**Student:** A longer fin has more wetted surface. Why should it not carry away more heat?

**Lecturer:** Because added length also puts more solid between the base and the tip. We need to weigh the two effects. Take a straight fin of thickness $t$, length $L$ and conductivity $k$, so wide that nothing varies across its width. Let $x$ run from the base at $x=0$ to the tip at $x=L$. Write $\theta(x)$ for the temperature above that of the fluid.

The premises are these:

- The state is steady, and no heat is generated in the fin.
- $k$, the fluid temperature and the heat transfer coefficient $h$ are constant, with the same $h$ on both sides and on the tip.
- $\theta$ is uniform over the thickness.
- The base excess $\theta_b>0$ stays fixed when $L$ changes.

## Problem 1: The temperature along the fin

Find $\theta(x)$.

**Solution.**

**Lecturer:** Per unit width, a slice of length $dx$ gains $kt\,\theta''\,dx$ by conduction and loses $2h\theta\,dx$ through its two sides. Hence

$$\theta''=m^2\theta,\qquad m=\sqrt{\frac{2h}{kt}} .$$

**Student:** Can't I set the heat flow at the tip to zero?

**Lecturer:** Not here, since the tip is wetted. Conduction arriving there equals convection leaving: $-k\theta'(L)=h\theta(L)$. Try

$$\theta=A\cosh m(L-x)+B\sinh m(L-x).$$

The tip condition gives $kmB=hA$, so $B=\beta A$ with $\beta=h/(km)$. The base condition $\theta(0)=\theta_b$ fixes $A$:

$$\frac{\theta(x)}{\theta_b}=\frac{\cosh m(L-x)+\beta\sinh m(L-x)}{\cosh mL+\beta\sinh mL}.$$

Inserting $m$ into $\beta$ gives

$$\beta^2=\frac{h^2}{k^2m^2}=\frac{ht}{2k}.$$

## Problem 2: The heat removed

Find the heat $q'$ entering the fin per unit width and time, and check it at $L=0$.

**Solution.**

**Lecturer:** In the steady state, all heat removed by the surfaces enters through the base, so $q'=-kt\,\theta'(0)$. Define $G=q'/(t\theta_b)$, the conductance per unit area of footprint. Differentiating the profile gives

$$G=km\,\frac{\sinh mL+\beta\cosh mL}{\cosh mL+\beta\sinh mL}.$$

**Student:** And with no fin at all?

**Lecturer:** At $L=0$ this is $G=km\beta=h$, the bare footprint wetted with the same $h$. That is our reference. For $L\to\infty$ the fraction tends to 1, so $G\to km=h/\beta$.

**Student:** So if $\beta=2$, the heat removed by a very long fin tends to half that of the bare footprint?

**Lecturer:** In this model, yes. More surface does not guarantee more heat.

## Problem 3: The sign of the change

Determine when lengthening the fin raises $q'$.

**Solution.**

**Lecturer:** Call the numerator $S=\sinh mL+\beta\cosh mL$ and the denominator $C=\cosh mL+\beta\sinh mL$. Then $dS/dL=mC$ and $dC/dL=mS$, so

$$\frac{dG}{dL}=km^2\,\frac{C^2-S^2}{C^2}.$$

The cross terms cancel in $C^2-S^2$, which leaves $(1-\beta^2)(\cosh^2 mL-\sinh^2 mL)=1-\beta^2$. With $km^2=2h/t$,

$$\frac{dG}{dL}=\frac{2h}{t}\,\frac{1-\dfrac{ht}{2k}}{\left(\cosh mL+\beta\sinh mL\right)^2}.$$

**Student:** Could the sign flip at some length, so that a fin first hurts and then helps?

**Lecturer:** No. The denominator is positive and the numerator does not contain $L$. Since $q'=Gt\theta_b$ at fixed $t$ and $\theta_b$, there are three cases:

- If $ht/(2k)<1$, the heat removed rises with length.
- If $ht/(2k)=1$, it is independent of length and equals $ht\theta_b$ per unit width.
- If $ht/(2k)>1$, it falls with length.

Lengthening therefore helps if and only if $ht/(2k)<1$.

All three curves start from the bare footprint, $G/h=1$, but with growing length the one for $\beta=1/2$ rises, the one for $\beta=1$ stays level and the one for $\beta=2$ falls. They show $G/h$ against $mL$, with $h$, $k$ and $t$, and so $\beta$, held fixed along each curve. The rise and the fall both level off toward $1/\beta$, and neither curve turns back.

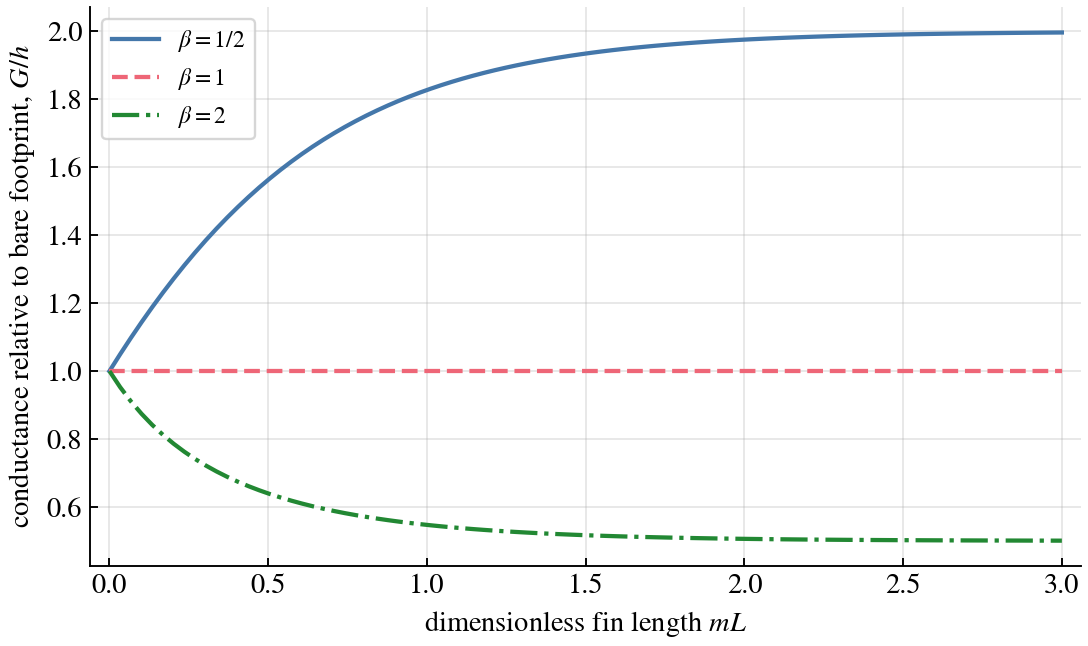

## Problem 4: The two competing effects

Obtain the criterion for the first slice on a bare footprint by adding material at the base, without using the temperature profile.

**Solution.**

**Student:** I would like to see where the loss comes from. The algebra hides it.

**Lecturer:** Start with a fin of conductance $G$. Insert a slice of length $\delta$ beneath it and hold the new base at $\theta_b$. To first order in $\delta$, two things happen:

- The sides of the slice remove an extra $2h\delta\,\theta_b/t$ per unit footprint area.
- The flux $G\theta_b$ crossing the slice lowers the temperature of the old base by $G\theta_b\delta/k$. The old fin then removes $G^2\theta_b\delta/k$ less.

The difference, divided by $\theta_b\delta$, is

$$\frac{dG}{dL}=\frac{2h}{t}-\frac{G^2}{k}.$$

For the first slice on a bare footprint, $G=h$. The gain is $2h/t$ and the loss is $h^2/k$. Their ratio, loss over gain, is $ht/(2k)$.

**Student:** And at equality?

**Lecturer:** Then $G=h$ makes the right side zero, so $G$ stays at $h$ as slices are added. Each slice gains on its sides what it costs the rest of the fin.

## Problem 5: A silicon microchannel wall in water

A silicon wall between two microchannels stands in single-phase water, with a gap beneath the lid so that its tip is wetted. It is 50 µm thick and 300 µm high, and its base is 20 K above the water. Take a conductivity of 130 W/(m K), a compiled value (Ioffe Institute), and an assumed coefficient of 5 × 10⁴ W/(m² K) on all wetted surfaces. Does this model wall help, and by how much? What changes if the lid seals the tip thermally?

**Solution.**

**Lecturer:** Start with the criterion. The value of $ht/(2k)$ is 0.00962, below 1, so making this model wall higher raises the heat removed. At the same $h$, the threshold thickness $2k/h$ is 5.20 mm. At the same thickness, the threshold coefficient $2k/t$ is 5.20 × 10⁶ W/(m² K).

**Student:** The wetted area grows by a factor $1+2L/t$, which is 13. Do I get that factor in heat?

**Lecturer:** Divide $G$ by $h$ to find out:

$$\frac{G}{h}=\frac{1+\beta^{-1}\tanh mL}{1+\beta\tanh mL}.$$

With $mL$ equal to 1.18, the factor is 8.72, less than the area factor because the wall cools toward its tip. Per metre of channel, the wall removes 436 W, against 50 W from its bare footprint. However high you make it, the factor stays below $1/\beta$, which is 10.2.

**Student:** You assumed a uniform temperature over the thickness. Can you defend that here?

**Lecturer:** Let us estimate the variation. If the axial conduction supplies heat evenly over the thickness, the transverse profile is a parabola. Its slope at the surface must carry the flux $h\theta_s$, where $\theta_s$ is the surface excess. The midplane is then hotter than the surface by

$$\Delta\theta=\frac{ht}{4k}\,\theta_s=\frac{\beta^2}{2}\,\theta_s .$$

For this wall that is 0.481 percent of $\theta_s$. At the threshold $\beta=1$ the same estimate gives one half, which contradicts the premise of uniformity. The threshold is therefore a property of the one-dimensional model.

**Student:** Now my lid seals the tip, and no heat leaves there. Is the criterion lost?

**Lecturer:** Its meaning shifts. With $\theta'(L)=0$, the same solution without the $\beta$ terms gives

$$G_{\text{sealed}}=km\tanh mL,$$

which rises with $L$ for every $\beta$. But it starts from zero, because sealing the tip of a wall of zero height covers the footprint. To beat the bare, wetted footprint you need $km\tanh mL>h$, that is,

$$\tanh mL>\beta .$$

Since $\tanh mL<1$, no height achieves this when $\beta\ge1$. When $\beta<1$, a sufficient height does.

**Student:** So $ht/(2k)<1$ still decides whether a wall can help at all?

**Lecturer:** Yes, measured against the bare footprint. For our model wall the sealed version breaks even at a height of 25.1 µm. At its full height it removes 8.43 times the heat of the bare footprint, so the wall helps with either lid.